Skipper readout: amplifier noise, dark rate and best sample number from dark frames

Model

A skipper CCD of M = 1000000 pixels is read through one amplifier, which samples each charge packet N times without changing it. One sample takes tₛ = 10 µs. Charge is counted in electrons, so charges and variances are pure numbers. Premises:

• Sample errors have zero mean and variance s₁², and are independent of each other and of the charge.
• The output is the average of the N samples, not rounded to an integer.
• Readout starts as soon as the array is cleared, and shifts take no time.
• Each packet collects Poisson dark charge at a constant rate D until it reaches the amplifier, and none while it is sampled.

Packet k (k = 0, …, M − 1) waits kNtₛ. Its dark charge has mean and variance DkNtₛ, so its output has variance s₁²/N + DkNtₛ. Averaging over k gives

V(N) = s₁²/N + NDτ, with τ = (M − 1)tₛ/2.  (1)

Each added sample lengthens the mean wait by τ = 5.00 s. Subtracting two independent dark frames cancels the mean charge, which rises with k, and doubles the variance. Half their mean square difference therefore estimates V.

Problem

The following n = 5 values of V are made for the exercise and rounded to three figures. Each has an independent relative error of zero mean and standard deviation ε = 0.02, rounding included.

N = 16: V = 0.652
N = 64: V = 0.164
N = 256: V = 0.0698
N = 1024: V = 0.135
N = 4096: V = 0.497

Find s₁, D, the best sample number N* and the least variance V*, with their standard errors.

The optimum

Put a = s₁² and b = Dτ, and treat N as real and positive. Then

V − 2√(ab) = [√(a/N) − √(bN)]² ≥ 0,

with equality where the two terms of (1) are equal. Hence

N* = s₁/√(Dτ), V* = 2s₁√(Dτ).  (2)

With x = ln(N/N*), equation (1) and the inverse of (2) read

V = V* cosh x,  (3)

s₁² = V*N*/2, D = V*/(2τN*).  (4)

Since V(N + 1) − V(N) = b − a/[N(N + 1)], the best integer is the smallest N ≥ 1 with N(N + 1) ≥ (N*)².

Fit

Define uᵢ = 1/(NᵢVᵢ) and wᵢ = Nᵢ/Vᵢ. The relative residuals rᵢ = auᵢ + bwᵢ − 1 are linear in a and b. Minimising χ² = Σrᵢ²/ε² gives

aΣu² + bΣuw = Σu,
aΣuw + bΣw² = Σw.

With Δ = Σu² Σw² − (Σuw)²,

a = (Σu Σw² − Σw Σuw)/Δ = 10.2,
b = (Σw Σu² − Σu Σuw)/Δ = 1.21 × 10⁻⁴.

The minimum is χ² = 2.5 for n − 2 = 3 degrees of freedom.

Propagation of errors

Write the data as Vᵢ = V(Nᵢ)(1 + ηᵢ) and work to first order in the errors ηᵢ. Let p = δ ln V* and q = δ ln N* be the resulting shifts of the fit. Differentiating the logarithm of (3) at fixed N gives

δ ln V = p − yq, with y = tanh x.

Thus rᵢ = p − yᵢq − ηᵢ, and the problem becomes a straight-line fit of η against y. Let ⟨ ⟩ denote the mean over the n points, and S = ⟨y²⟩ − ⟨y⟩². Minimising Σrᵢ² gives

q = −Σ(yᵢ − ⟨y⟩)ηᵢ/(nS), p = ⟨η⟩ + ⟨y⟩q.

The ηᵢ are independent, so the standard error of q is

σ(ln N*) = ε/√(nS).  (5)

The mean ⟨η⟩ has variance ε²/n and is uncorrelated with q, because Σ(yᵢ − ⟨y⟩) = 0. For any constant κ, therefore,

σ²(p + κq) = (ε²/n)[1 + (⟨y⟩ + κ)²/S].  (6)

Setting κ = 0 gives the variance of ln V*. By (4), κ = 1 gives that of 2 ln s₁, and κ = −1 that of ln D.

Results

At the fitted N*, the yᵢ are -0.994, -0.907, -0.124, 0.852 and 0.990. They give ⟨y⟩ = −0.037 and S = 0.705. The parameters and their relative standard errors are

s₁ = √a = 3.19 electrons, error 0.68 %
D = b/τ = 2.42 × 10⁻⁵ electrons per pixel per second, error 1.4 %
N* = 290, error 1.1 %
V* = 0.0701, error 0.90 %

The least rms noise is √V* = 0.265 electrons. The best integer for the fitted curve is N = 290, at which a frame takes MNtₛ = 2900 s.

The five given variances are compared with the fitted curve (1) and its two terms on logarithmic axes, for s₁ = 3.19 electrons, D = 2.42 × 10⁻⁵ electrons per pixel per second and τ = 5.00 s. The two points at small N lie where the amplifier term s₁²/N dominates, and the two at large N where the dark term NDτ does. The terms cross at N* = 290, close to the middle point, where V reaches its minimum V* = 0.0701, twice either term.

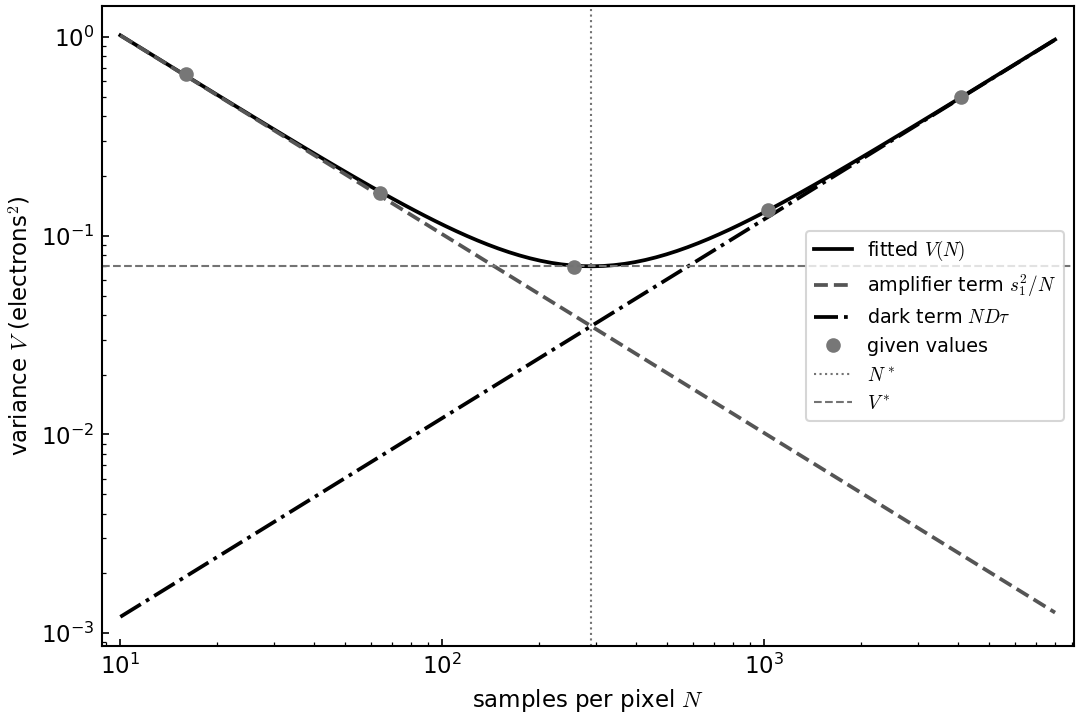

Consequences

1. Placement of the points. Since |y| < 1, S < 1, and (5) gives σ(ln N*) > ε/√n. The bound is approached with half the points far below N* and half far above. For two points, (5) becomes √2 ε/|y₁ − y₂|. The pair N = 64 and 1024, which brackets N*, gives 0.016. The pair N = 16 and 64, both below N*, gives 0.33, more than ten times as much.

2. Common errors. A charge scale wrong by a factor g multiplies every Vᵢ by g², and hence a and b by g². Then s₁ changes by g, D and V* change by g², and N* = √(a/b) is unchanged. An error in τ passes to D = b/τ and leaves s₁, N* and V* unchanged.

3. Cost of the error in N*. By (3), running at the estimated optimum raises the variance above its true minimum by the factor cosh q ≈ 1 + q²/2. To second order in q, the mean relative excess is ε²/(2nS) = 5.7 × 10⁻⁵.